# Step stiffness is not step free energy: a wrong derivation and its repair

The stiffness $\tilde\beta$ of a surface step sets how far the step wanders. It differs from the step free energy per unit length, $\beta$, by the second derivative of $\beta$ with respect to the step orientation. **The first derivation on this page is wrong**, because it uses one in place of the other. Its lines are labelled W1 to W5 to keep them apart from the numbered equations, which hold.

## Model and conventions

Take one step on a model semiconductor surface with a square lattice of spacing $a$. The step runs along a close-packed row, which is the $y$ axis, and $x$ is measured across the step in the terrace plane. At site $i$ the edge lies at $x_i = a h_i$, with $h_i$ an integer. The kink height $n_i = h_{i+1}-h_i$ is the sideways offset between neighbouring sites, in units of $a$.

The premises are these:

- The edge has one position per site, so there are no overhangs. A kink can have any integer height.
- Each site costs the straight-step energy $\varepsilon_0>0$, and a kink of height $n$ costs a further $|n|\varepsilon$, with $\varepsilon>0$. Kinks do not interact.
- The energies $\varepsilon_0$ and $\varepsilon$ belong to edge segments in two perpendicular directions and are independent constants. Equal bonds in both directions correspond to $\varepsilon_0=\varepsilon$.
- The step is in equilibrium at temperature $T$, with one end fixed. The terraces carry no other steps, islands or vacancies.
- The step has $N$ sites and projected length $L=Na$. Free energies per length are taken in the limit of large $N$.

The energy of a configuration is

$$E = N\varepsilon_0+\varepsilon\sum_{i=1}^{N}|n_i| . \tag{1}$$

With $k$ the Boltzmann constant, write $u=\varepsilon/kT$ and $z=e^{-u}$. The high-temperature limit $kT\gg\varepsilon$ is $u\ll1$.

Three quantities describe the step. The **step free energy** $\beta(\theta)$ is the free energy per unit length along the mean direction of the step, when that direction makes an angle $\theta$ with the $y$ axis; we write $\beta_0=\beta(0)$. The **mean-square kink displacement** per site is $b^2=a^2\langle n^2\rangle$, evaluated with the far end free. The **stiffness** $\tilde\beta$ measures the cost of holding the far end at a sideways offset $X$. To second order in the slope $p=X/L$,

$$F(X)-F(0)=\frac{\tilde\beta X^2}{2L}. \tag{2}$$

When the far end is released, the Boltzmann factor of (2) gives a Gaussian distribution with $\langle X^2\rangle=kTL/\tilde\beta$. The root-mean-square slope falls as $N^{-1/2}$, which justifies the second-order expansion for large $N$. The offset is also a sum of $N$ independent kink displacements of zero mean, so $\langle X^2\rangle=Nb^2$. Equating the two gives

$$b^2=\frac{kTa}{\tilde\beta}. \tag{3}$$

## The attempt (wrong)

The kinks are independent, so the partition function factorises. The kink sum for one site is a geometric series:

$$q_0=\sum_{n=-\infty}^{\infty}z^{|n|}=\frac{1+z}{1-z}=\coth\frac u2 . \tag{W1}$$

A step with a free end has zero mean slope, and its free energy per length is

$$\beta_0=\frac1a\left[\varepsilon_0-kT\ln\coth\frac u2\right]. \tag{W2}$$

Now treat the step as a string under the tension $\beta_0$. Moving the far end by $X$ lengthens the string, and each added unit of length costs $\beta_0$:

$$F(X)=\beta_0\sqrt{L^2+X^2}\approx\beta_0L+\frac{\beta_0X^2}{2L}. \tag{W3}$$

Comparison with (2) identifies the stiffness, and (3) gives the kink displacement:

$$\tilde\beta_{\rm wrong}=\beta_0,\qquad b^2_{\rm wrong}=\frac{a^2kT}{\varepsilon_0-kT\ln\coth(u/2)} . \tag{W4}$$

For small $u$, $\ln\coth(u/2)=\ln(2/u)+u^2/12+\dots$, so the **wrong** high-temperature answer is

$$\tilde\beta_{\rm wrong}\approx\frac1a\left[\varepsilon_0-kT\ln\frac{2kT}{\varepsilon}\right]. \tag{W5}$$

## The symptom

**The mean square turns negative.** The product $kT\ln\coth(\varepsilon/2kT)$ has two positive factors that both increase with $T$, and it runs from zero to infinity. Hence $\beta_0$ passes through zero at a single temperature $T_0$. According to (W4), $b^2_{\rm wrong}$ diverges at $T_0$ and is negative above it, which is impossible for the average of a square.

For equal bonds, $\varepsilon_0=\varepsilon$, the condition $\beta_0=0$ reads $1/z=(1+z)/(1-z)$, or $z^2+2z-1=0$. Its positive root is $z=\sqrt2-1$, so $kT_0/\varepsilon=1/\ln(1+\sqrt2)$, which is 1.13. With equal bonds the whole range $kT\gg\varepsilon$ therefore has a negative $b^2_{\rm wrong}$.

A negative $\beta_0$ is no contradiction in itself. It says that adding a step would lower the free energy, whereas the premises hold the number of steps at one. The contradiction arises when $\beta_0$ is used as a stiffness.

**The answer contains an energy that cannot matter.** The term $N\varepsilon_0$ in (1) is the same for every configuration and cancels from every probability. No measure of wandering can depend on $\varepsilon_0$, yet (W4) does. This test exposes the error below $T_0$ as well, where the sign looks acceptable.

**A direct sum disagrees.** A kink of height $n$ has probability $z^{|n|}/q_0$. Using $\sum_{n\ge1}n^2z^n=z(1+z)/(1-z)^3$, we find

$$b^2=\frac{2a^2}{q_0}\sum_{n=1}^{\infty}n^2z^n=\frac{2a^2z}{(1-z)^2}=\frac{a^2}{2\sinh^2(u/2)} . \tag{4}$$

This is positive and finite at every finite $T>0$. It does not contain $\varepsilon_0$ and has no singularity at $T_0$.

## The faulty line

Lines (W1) and (W2) are correct. **The fault is in (W3).** Moving the far end both lengthens the step and rotates it, and (W3) charges the rotated step the free energy of the unrotated one. With $\theta=\arctan p$, the line should read

$$F(X)=\beta(\theta)\sqrt{L^2+X^2}=Lf(p),\qquad f(p)=\beta(\arctan p)\sqrt{1+p^2}, \tag{5}$$

where $f$ is the free energy per projected length. Primes will denote derivatives with respect to $\theta$ on $\beta$, and with respect to $p$ on $f$.

The energy (1) is unchanged when every kink is reversed, so $\beta$ is even in $\theta$ and $\beta'(0)=0$. Since $\theta=p+O(p^3)$,

$$f(p)=\left[\beta_0+\tfrac12\beta''(0)p^2\right]\left[1+\tfrac12p^2\right]+O(p^4).$$

Collecting the terms in $p^2$ and comparing with (2) gives

$$\tilde\beta=f''(0)=\beta_0+\beta''(0). \tag{6}$$

The first term is the cost of lengthening and the second is the cost of rotating. Line (W3) drops the second without grounds.

Equation (6) also explains how $\varepsilon_0$ disappears. Inverting (5) gives $\beta(\theta)=f(\tan\theta)\cos\theta$. Any part of $f$ that is independent of slope, such as $\varepsilon_0/a$, enters $\beta$ as a constant times $\cos\theta$. The sum of $\cos\theta$ and its second derivative is zero, so that part contributes nothing to the stiffness. The value $f(0)=\beta_0$ is itself such a constant: the attempt kept the very term that cancels.

## The mended derivation

Equation (6) calls for the free energy of a tilted step. Let $W(H)$ be the sum of the Boltzmann factors of all configurations with $\sum_i n_i=H$, so that $X=aH$, $p=H/N$ and $F(X)=-kT\ln W(H)$.

**Remove the constraint.** Weight each configuration by $e^{\lambda H}$, with $\lambda$ a dimensionless tilting field. The sum over all $H$ factorises:

$$\sum_H W(H)\,e^{\lambda H}=\left[e^{-\varepsilon_0/kT}q(\lambda)\right]^N . \tag{7}$$

For $|\lambda|<u$ the geometric series for positive and negative kinks both converge, and

$$q(\lambda)=\sum_{n=-\infty}^{\infty}z^{|n|}e^{\lambda n}=\frac{1-z^2}{1-2z\cosh\lambda+z^2}=\frac{\sinh u}{\cosh u-\cosh\lambda}. \tag{8}$$

**Find the slope.** The mean kink height in the weighted ensemble is the slope, so

$$p=\frac{d\ln q}{d\lambda}=\frac{\sinh\lambda}{\cosh u-\cosh\lambda},\qquad \frac{dp}{d\lambda}=\frac{\cosh u\cosh\lambda-1}{(\cosh u-\cosh\lambda)^2}. \tag{9}$$

The derivative is positive, and $p$ runs over all real values as $\lambda$ goes from $-u$ to $u$. Each slope thus belongs to one value of $\lambda$, and $p=0$ belongs to $\lambda=0$.

**Return to fixed slope.** In the weighted ensemble $H/N$ is an average of $N$ independent terms, so for large $N$ it concentrates at the value (9). Per site, the logarithm of the sum in (7) then equals the logarithm of its term at $H=Np$:

$$-\frac{af(p)}{kT}+\lambda p=-\frac{\varepsilon_0}{kT}+\ln q(\lambda).$$

Solving for $f$ gives the Legendre transform

$$f(p)=\frac{\varepsilon_0}{a}+\frac{kT}{a}\left[\lambda p-\ln q(\lambda)\right], \tag{10}$$

with $\lambda$ fixed by (9). At $p=0$ this reproduces (W2).

**Differentiate twice.** In the first derivative of (10), the terms containing $d\lambda/dp$ cancel because $p=d\ln q/d\lambda$. This leaves

$$f'(p)=\frac{kT}{a}\lambda,\qquad f''(p)=\frac{kT}{a}\left(\frac{dp}{d\lambda}\right)^{-1}.$$

At $\lambda=0$, equation (9) gives $dp/d\lambda=1/(\cosh u-1)$. With $\cosh u-1=2\sinh^2(u/2)$ and equation (3), the result is

$$\boxed{\;\tilde\beta=\frac{2kT}{a}\sinh^2\frac{\varepsilon}{2kT},\qquad b^2=\frac{a^2}{2\sinh^2(\varepsilon/2kT)}\;} \tag{11}$$

The stiffness is positive and independent of $\varepsilon_0$, and $b^2$ agrees with the direct sum (4). Under the stated premises, (11) holds at every $T>0$, since no expansion in $u$ was made. The term that the attempt dropped is

$$\beta''(0)=\tilde\beta-\beta_0=\frac{kT}{a}\left[2\sinh^2\frac u2+\ln\coth\frac u2\right]-\frac{\varepsilon_0}{a}. \tag{12}$$

## Size of the error for $kT\gg\varepsilon$

Expanding (11) for small $u$ gives

$$\tilde\beta=\frac{\varepsilon^2}{2akT}\left[1+\frac{u^2}{12}+\dots\right],\qquad b^2=a^2\left[\frac{2}{u^2}-\frac16+\dots\right]. \tag{13}$$

The true stiffness approaches zero from above as $1/T$, and $b$ grows as $\sqrt2\,akT/\varepsilon$. The wrong stiffness (W5) instead falls without bound. We measure the error by the ratio

$$R=\frac{\tilde\beta_{\rm wrong}}{\tilde\beta}=\frac{b^2}{b^2_{\rm wrong}}=\frac{\varepsilon_0/kT-\ln\coth(u/2)}{2\sinh^2(u/2)}\approx\frac{2}{u^2}\left[\frac{\varepsilon_0}{kT}-\ln\frac2u\right]. \tag{14}$$

A correct answer would have $R=1$. At fixed $\varepsilon_0$ and $\varepsilon$, however, $R\to-\infty$ as $T\to\infty$, so going further into the high-temperature limit does not cure the slip.

For numbers, assume a spacing $a$ of 0.3 nm, a kink energy $\varepsilon$ of 5 meV and a straight-step energy $\varepsilon_0$ of 250 meV. These are assumed parameters, and the results below belong to the model. They put $T_0$ at 857 K, which leaves a range where $kT\gg\varepsilon$ and $\beta_0$ is still positive. The table uses (W4), (11) and the unexpanded form of (14).

| $T$ (K) | $kT/\varepsilon$ | $\tilde\beta_{\rm wrong}$ (meV/nm) | $\tilde\beta$ (meV/nm) | $b^2_{\rm wrong}$ (nm²) | $b^2$ (nm²) | $R$ |
|---|---|---|---|---|---|---|
| 300 | 5.17 | 632 | 1.62 | 0.0123 | 4.80 | 391 |
| 450 | 7.76 | 479 | 1.08 | 0.0243 | 10.8 | 445 |
| 600 | 10.3 | 311 | 0.806 | 0.0499 | 19.2 | 386 |
| 750 | 12.9 | 133 | 0.645 | 0.146 | 30.1 | 206 |
| 900 | 15.5 | −54.7 | 0.537 | −0.425 | 43.3 | −102 |

In the first four rows the attempt overestimates the stiffness by more than two orders of magnitude. In the last row, which lies above $T_0$, it has the wrong sign.

At 600 K the dropped term $\beta''(0)$ is −310.3 meV/nm, against a $\beta_0$ of 311.1 meV/nm. It cancels 99.74 % of $\beta_0$, and the stiffness is the remainder. By comparison, keeping the leading term of (13) in place of (11) lowers the stiffness by 0.078 %, so the discrepancy does not come from the high-temperature expansion.

The error carries over to the wandering. Over 10000 sites at 600 K, the root-mean-square offset $\sqrt N\,b$ is 439 nm. The attempt predicts 22.3 nm, too small by the factor $\sqrt R$, which is 19.6.

Lowering $\varepsilon_0$ to the equal-bond value $\varepsilon$ at the same temperature leaves $\tilde\beta$ and $b^2$ unchanged. The wrong stiffness moves to −506 meV/nm, and $R$ becomes −627.

With the original parameters, $R$ passes through 1 on its way to zero at $T_0$. The crossing lies 0.45 K below $T_0$, at a temperature where $\beta''(0)$ in (12) vanishes. Agreement between $\beta_0$ and $\tilde\beta$ at a single temperature therefore does not validate (W3).

The ratio $R$ from the unexpanded form of (14) is plotted against temperature at $\varepsilon$ = 5 meV, for $\varepsilon_0$ = 250 meV and for equal bonds. The first curve rises to several hundred, then falls and changes sign at $T_0$ = 857 K, while the equal-bond curve is negative over the whole range shown. The true stiffness is the same in both cases, so the gap between the curves comes entirely from $\varepsilon_0$, the energy that cannot affect the wandering.

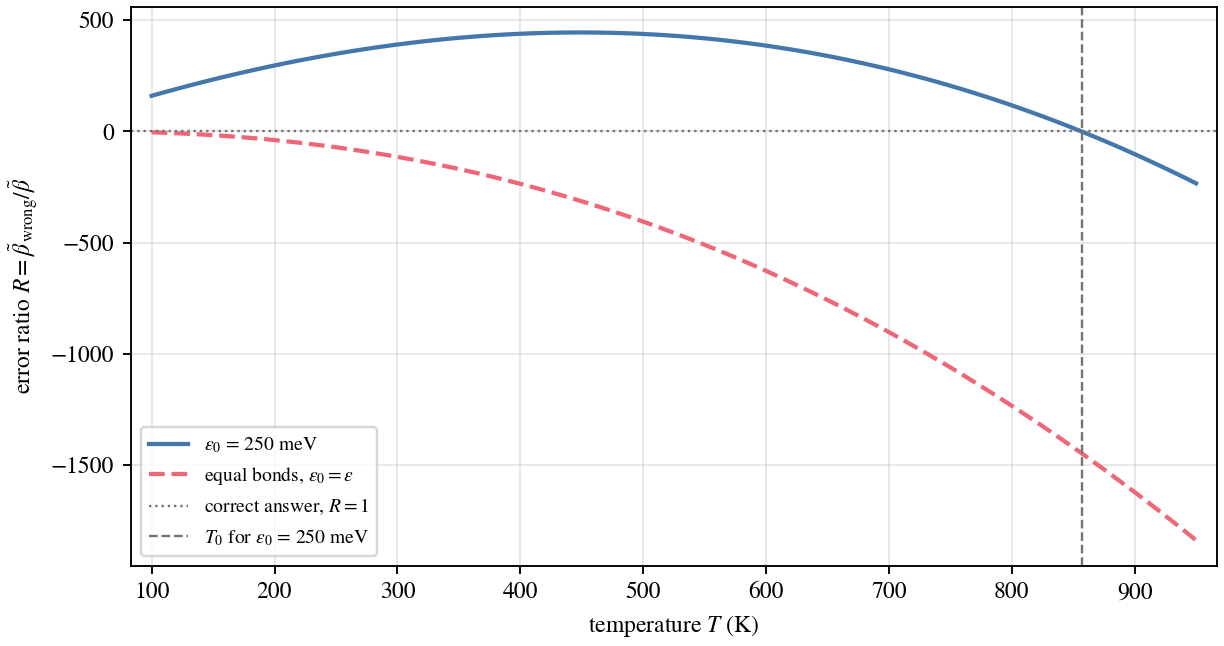

